# Hoop stress at the hot rim of a wafer

I want the hoop stress at the rim of a 450 mm silicon test wafer whose centre is at 1100 °C and whose rim is 3 K hotter. My first attempt, set out and marked below, is wrong: it puts the rim in tension. The mended derivation gives compression of the same magnitude.

## Premises and two sound relations

I model the wafer as a thin, flat, isotropic, linearly elastic disc of radius $R$ in plane stress. Strains are small. The rim is free of traction, and I leave out weight and support forces. The temperature is uniform through the thickness and follows

$$T(r)=T_0+\Delta T\,\frac{r^2}{R^2},\qquad \tau(r)\equiv T(r)-T_0 .$$

Young's modulus $E$, Poisson's ratio $\nu$ and the linear expansion coefficient $\alpha$ are constants. The disc is free of stress when it is uniformly at $T_0$, and strains are counted from that state. Tension is positive. I abbreviate $x=r/R$ and $S=\alpha E\,\Delta T$.

For numbers I use an assumed modulus of 150 GPa and an assumed expansion coefficient of 4.5 ppm/K. The stresses and displacements below are therefore those of this model disc. They give $S=$ 2.02 MPa.

**Equilibrium.** Take a sector element between $r$ and $r+dr$ that subtends a small angle $d\varphi$. Per unit thickness, the radial stresses pull it outward with $d(r\sigma_r)\,d\varphi$, and the hoop stresses pull it inward with $\sigma_\theta\,dr\,d\varphi$. Hence

$$\sigma_\theta=\frac{d(r\sigma_r)}{dr}.$$

**Rim strain.** With radial displacement $u$, the strains are $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. Hooke's law with thermal expansion gives their sum as

$$\varepsilon_r+\varepsilon_\theta=\frac{1-\nu}{E}(\sigma_r+\sigma_\theta)+2\alpha\tau .$$

I multiply by $r$ and integrate from 0 to $R$. The left side becomes $\int_0^R (ru)'\,dr=R\,u(R)$. The stress term drops out, because equilibrium turns $r(\sigma_r+\sigma_\theta)$ into $(r^2\sigma_r)'$, whose integral is $R^2\sigma_r(R)=0$. What remains is

$$\frac{u(R)}{R}=\frac{2\alpha}{R^2}\int_0^R\tau\,r\,dr=\frac{\alpha\,\Delta T}{2}.$$

The rim circumference grows by the thermal strain that belongs to the area-averaged temperature.

## Wrong attempt

**Everything in this section that follows from its first equation is wrong.** I mark the wrong stresses with a superscript w.

I argued like this. The hot rim is longer than it was at $T_0$, so it is stretched, and a stretched rim is in tension. Since $\sigma_r(R)=0$, the rim is loaded uniaxially, so I multiplied its strain by Young's modulus:

$$\sigma_\theta^{\rm w}(R)=E\,\varepsilon_\theta(R)=+\frac{\alpha E\,\Delta T}{2}.$$

To fill in the rest of the disc, I tried a radial stress that is quadratic in $r$, like the temperature, and vanishes at the rim: $\sigma_r^{\rm w}=C(1-x^2)$. Equilibrium then gives $\sigma_\theta^{\rm w}=C(1-3x^2)$, which equals $-2C$ at the rim. Matching the rim value requires $C=-S/4$, and so

$$\sigma_r^{\rm w}=-\frac S4\,(1-x^2),\qquad \sigma_\theta^{\rm w}=-\frac S4\,(1-3x^2).$$

My wrong answer for the wafer was a tensile rim stress of 1.01 MPa.

## The symptom

This field passes the force checks. It satisfies equilibrium at each radius, and its radial stress vanishes at the rim. The hoop force across a cut along a diameter vanishes too, because

$$\int_0^R\sigma_\theta^{\rm w}\,dr=\Big[r\sigma_r^{\rm w}\Big]_0^R=0 .$$

A change of sign of the whole stress field leaves all three conditions intact, so none of them can reveal the mistake. I need a check that involves the thermal strain.

The displacement supplies one. The centre stays in place, so the rim displacement must equal the radial strain added up along a radius:

$$u(R)=\int_0^R\left[\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha\tau\right]dr .$$

The term with $\nu$ vanishes by the diameter balance. For the wrong field, the other two terms give

$$u^{\rm w}(R)=-\frac{\alpha\,\Delta T\,R}{6}+\frac{\alpha\,\Delta T\,R}{3}=\frac{\alpha\,\Delta T\,R}{6}.$$

But I had built the field from a rim displacement of $\alpha\,\Delta T\,R/2$. In the model wafer, the circumference calls for a displacement of 1520 nm, while the sum along the radius supplies 506 nm. One rim cannot have both displacements, so the stress field is wrong.

## The faulty line

The faulty line is

$$\sigma_\theta^{\rm w}(R)=E\,\varepsilon_\theta(R).$$

Here $\varepsilon_\theta$ is the total strain, measured from the disc at $T_0$. Stress belongs to the elastic part alone, which is the total strain minus the free thermal strain. At the rim the free thermal strain is $\alpha\,\Delta T$, and the line should read

$$\sigma_\theta(R)=E\left[\varepsilon_\theta(R)-\alpha\,\Delta T\right]
=E\left[\frac{\alpha\,\Delta T}{2}-\alpha\,\Delta T\right]=-\frac{\alpha E\,\Delta T}{2}.$$

The rim is longer than it was at $T_0$, yet shorter than it would be if it could expand freely. The second comparison sets the sign of the stress.

A thought experiment makes the same point. I cut off a very narrow ring at the rim and keep it at its temperature. Once free, its hoop strain changes from $\alpha\,\Delta T/2$ to $\alpha\,\Delta T/2-\sigma_\theta(R)/E$. The wrong stress makes this zero, as if the hot ring had not expanded at all. The mended stress makes it $\alpha\,\Delta T$, the free expansion of a ring that is hotter by $\Delta T$.

## Mended derivation

I now derive the whole field without assuming its shape. Hooke's law reads

$$\varepsilon_r=\frac{\sigma_r-\nu\sigma_\theta}{E}+\alpha\tau,\qquad
\varepsilon_\theta=\frac{\sigma_\theta-\nu\sigma_r}{E}+\alpha\tau .$$

Both strains come from one displacement, so $\varepsilon_r=(r\varepsilon_\theta)'$. I insert Hooke's law and multiply by $E$:

$$\sigma_r-\nu\sigma_\theta+\alpha E\tau
=\sigma_\theta+r\sigma_\theta'-\nu(r\sigma_r)'+\alpha E\tau+\alpha E\,r\tau' .$$

By equilibrium $(r\sigma_r)'=\sigma_\theta$, so the terms with $\nu$ cancel. Equilibrium also gives $\sigma_r-\sigma_\theta=-r\sigma_r'$. After division by $r$ I am left with

$$(\sigma_r+\sigma_\theta)'=-\alpha E\,\tau',\qquad\text{so}\qquad
\sigma_r+\sigma_\theta=K-S\,\frac{r^2}{R^2},$$

where $K$ is a constant. Multiplication by $r$ turns the left side into $(r^2\sigma_r)'$. I integrate from the centre, where the stress is finite:

$$\sigma_r=\frac{1}{r^2}\int_0^r\left(K-S\,\frac{p^2}{R^2}\right)p\,dp=\frac K2-\frac S4\,\frac{r^2}{R^2}.$$

The free rim requires $K=S/2$. The radial stress follows at once, and the hoop stress is the sum minus the radial stress:

$$\boxed{\;\sigma_r=\frac{\alpha E\,\Delta T}{4}\left(1-\frac{r^2}{R^2}\right),\qquad
\sigma_\theta=\frac{\alpha E\,\Delta T}{4}\left(1-\frac{3r^2}{R^2}\right)\;}$$

At the rim $\sigma_\theta(R)=-\alpha E\,\Delta T/2$. For a hot rim this is compression. The hoop stress changes sign at $r=R/\sqrt3$, which is 130 mm from the centre of this wafer. Inside that circle both in-plane stresses are tensile.

Setting $K=S/2$ at the free rim fixes both mended stresses, which are plotted here against $r$ together with the wrong hoop stress, for the 450 mm wafer with $\Delta T=$ 3 K, $E=$ 150 GPa and $\alpha=$ 4.5 ppm/K. The mended hoop stress falls from tension at the centre to compression at the rim, while the radial stress stays tensile until it vanishes there. The wrong hoop stress is the mirror image of the mended one about zero, so the two cross at $r=R/\sqrt3$ and are furthest apart at the rim.

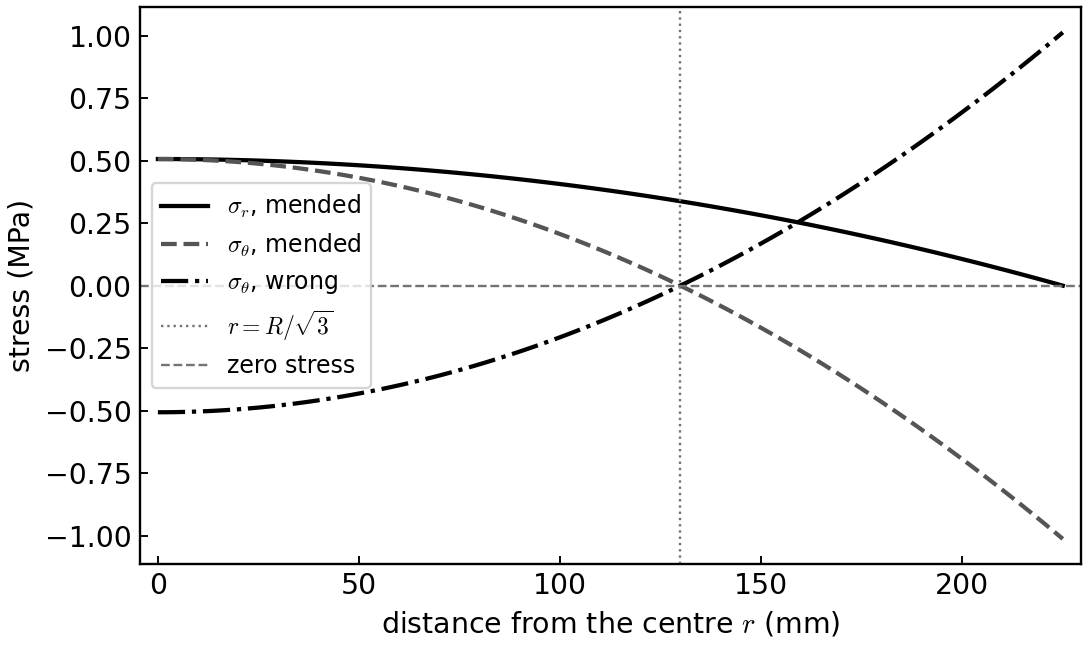

The test that exposed the wrong field now closes. Along a radius, the elastic part contributes $+\alpha\,\Delta T\,R/6$ and the thermal part $\alpha\,\Delta T\,R/3$. Their sum is the required $\alpha\,\Delta T\,R/2$.

## Second check, by energy

I also want a check that does not start from the equilibrium equation. I take displacements of the form $u=\alpha\,\Delta T\,R\,(c_1x+c_2x^3)$ and minimise the elastic energy. With elastic strains $e_r=\varepsilon_r-\alpha\tau$ and $e_\theta=\varepsilon_\theta-\alpha\tau$, that energy is proportional to

$$\int_0^1\left(e_r^2+e_\theta^2+2\nu\,e_re_\theta\right)x\,dx .$$

Setting its derivatives with respect to $c_1$ and $c_2$ to zero gives

$$c_1+c_2=\frac12,\qquad (1+\nu)\,c_1+\frac{5+3\nu}{3}\,c_2=\frac{2(1+\nu)}{3}.$$

The solution is $c_1=(1-\nu)/4$ and $c_2=(1+\nu)/4$. The integrand is a positive quadratic form for $|\nu|<1$, so this is a minimum. The hoop strain $\alpha\,\Delta T\,(c_1+c_2x^2)$ is the one that Hooke's law gives for the boxed stresses. The first condition is again the rim strain $\alpha\,\Delta T/2$.

## Size of the error

For the model wafer, the stresses in MPa are:

| $r/R$ | $\sigma_r$, mended | $\sigma_\theta$, mended | $\sigma_\theta^{\rm w}$, wrong |
|---|---:|---:|---:|
| 0 | 0.506 | 0.506 | −0.506 |
| 1/2 | 0.380 | 0.127 | −0.127 |
| 1 | 0 | −1.01 | 1.01 |

At the rim, the wrong value minus the mended one is $S=$ 2.02 MPa. The error is twice the magnitude of the stress I was after.

What this does to a slip estimate depends on the question. The von Mises stress does not change when all stresses change sign, so for the thermal stress alone both fields give the same value. The shear stress resolved on a given slip system is linear in the stress. Its sign is therefore reversed, and with it the direction of the glide force on a given dislocation.

The magnitude can also go wrong when another stress is added. Suppose the rim also carries an assumed hoop tension of 0.4 MPa from another load, with no further stress component there. The rim is then under uniaxial stress, and its von Mises stress is the magnitude of the summed hoop stress. The mended sum has magnitude 0.613 MPa, and the wrong sum has 1.41 MPa, larger by a factor of 2.31. If the added stress is compressive with the same magnitude, the two values change places, and the wrong sign underestimates the load on the rim.

The boxed formula also covers a rim that is colder than the centre. Then $\Delta T<0$, and $-\alpha E\,\Delta T/2$ is positive: under these premises, the cold rim is the one in hoop tension.